# Turn-off slew on the Miller plateau: a wrong calculation and its repair

## Model

A MOSFET switches a constant inductive load current $I$, clamped by an ideal diode to a bus at $V_{bus}$. The driver applies $V_{drive}=V_{on}$ or $V_{off}$ through a total gate resistance $R_g$. The capacitances $C_{gs}$ and $C_{gd}$ are constant. Stray inductances and capacitive currents at the drain node are omitted, so the channel carries $I$ while the diode blocks.

In saturation, $V_{ds}\ge V_{gs}-V_{th}$, the square law $I=(K/2)(V_{gs}-V_{th})^2$ pins the gate at the plateau

$$V_p=V_{th}+\sqrt{2I/K}.$$

The plateau spans drain voltages from $V_{sat}=V_p-V_{th}$ to $V_{bus}$ and moves the charge $Q_{gd}=C_{gd}(V_{bus}-V_{sat})$. We require $V_{off}<V_{th}<V_p<V_{on}$. Below, $S$ denotes the magnitude of the drain slew and $t$ the plateau duration.

A model trench SiC MOSFET switches 100 A with $V_{on}$ = 15 V. Its assumed parameters are $V_{th}$ = 4 V, $K$ = 10 A/V², $C_{gd}$ = 50 pF, $R_g$ = 10 Ω, $V_{off}$ = −4 V and $V_{bus}$ = 800 V. They give $V_p$ = 8.47 V and $Q_{gd}$ = 39.8 nC.

## The wrong attempt

**This calculation is wrong.** Turn-off crosses the same plateau and moves the same charge as turn-on, so the attempt reuses the turn-on gate current:

$$|i_g|=\frac{V_{on}-V_p}{R_g}.\tag{W1}$$

It follows that

$$S_{wrong}=\frac{V_{on}-V_p}{R_gC_{gd}},\qquad t_{wrong}=\frac{R_gQ_{gd}}{V_{on}-V_p},\tag{W2}$$

or 13.1 V/ns for 60.9 ns.

## The symptom

Equation (W2) contains $V_{on}$, which is disconnected during turn-off, and lacks $V_{off}$, which is connected.

The gate currents also fail to balance. The resistor has 12.5 V across it and removes 1.25 A, whereas $C_{gd}$ supplies 0.653 A at the claimed slew. The difference would discharge $C_{gs}$, contradicting the constant plateau voltage.

## The faulty line

The fault is (W1). The resistor current is set by the voltage the driver applies at that moment. At turn-off its magnitude is $(V_p-V_{off})/R_g$.

## The mended derivation

With current into the gate counted positive and $\tau$ as time,

$$\frac{V_{drive}-V_{gs}}{R_g}=C_{gs}\frac{dV_{gs}}{d\tau}+C_{gd}\frac{d(V_{gs}-V_{ds})}{d\tau}.$$

On the plateau $V_{gs}=V_p$ is constant, leaving

$$\frac{dV_{ds}}{d\tau}=-\frac{V_{drive}-V_p}{R_gC_{gd}}.$$

With $V_{drive}=V_{on}$ the drain falls, and (W2) gives the turn-on slew and duration. With $V_{drive}=V_{off}$ it rises:

$$\boxed{S_{off}=\frac{V_p-V_{off}}{R_gC_{gd}},\qquad t_{off}=\frac{R_gQ_{gd}}{V_p-V_{off}}.}$$

The ramp is linear, so integrating $IV_{ds}$ over the plateau gives the dissipated energy $E=It(V_{bus}+V_{sat})/2$.

## Size of the error

| Turn-off plateau of the model | Wrong | Mended |
|---|---|---|
| Drain slew (V/ns) | 13.1 | 24.9 |
| Duration (ns) | 60.9 | 31.9 |
| Energy (mJ) | 2.45 | 1.28 |

One ratio, independent of $R_g$ and $C_{gd}$, governs all three rows:

$$r=\frac{S_{off}}{S_{wrong}}=\frac{t_{wrong}}{t_{off}}=\frac{E_{wrong}}{E_{off}}=\frac{V_p-V_{off}}{V_{on}-V_p}.$$

Here $r$ = 1.91. The attempt underestimates the slew by 48% and overestimates the plateau duration and energy by 91%.

The slip is hidden when $r=1$, that is, when $V_p=(V_{on}+V_{off})/2$, which occurs at 11.25 A in this model. Since $r$ grows with $V_p$, the attempt underestimates the turn-off slew above that current and overestimates it below.

Replacing $V_{on}-V_p$ by $V_p-V_{off}$ in the gate current reverses the trend with load, as the plot of both slews against $I$ shows for $V_{on}$ = 15 V, $V_{off}$ = −4 V, $R_g$ = 10 Ω and $C_{gd}$ = 50 pF. A larger current raises the plateau, so the mended slew rises while the wrong one falls. The curves cross at 11.25 A and differ by the factor $r$ = 1.91 at the 100 A of the worked example.

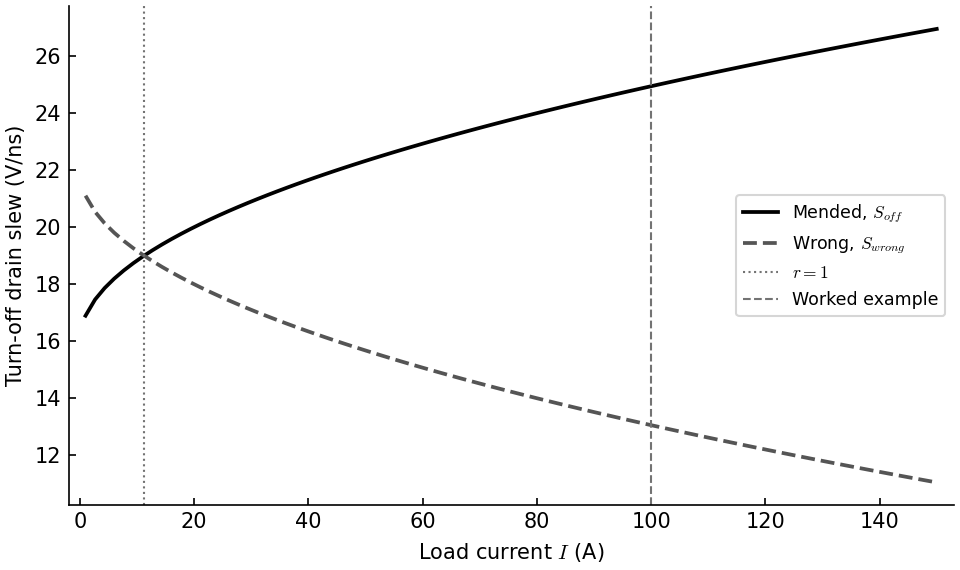

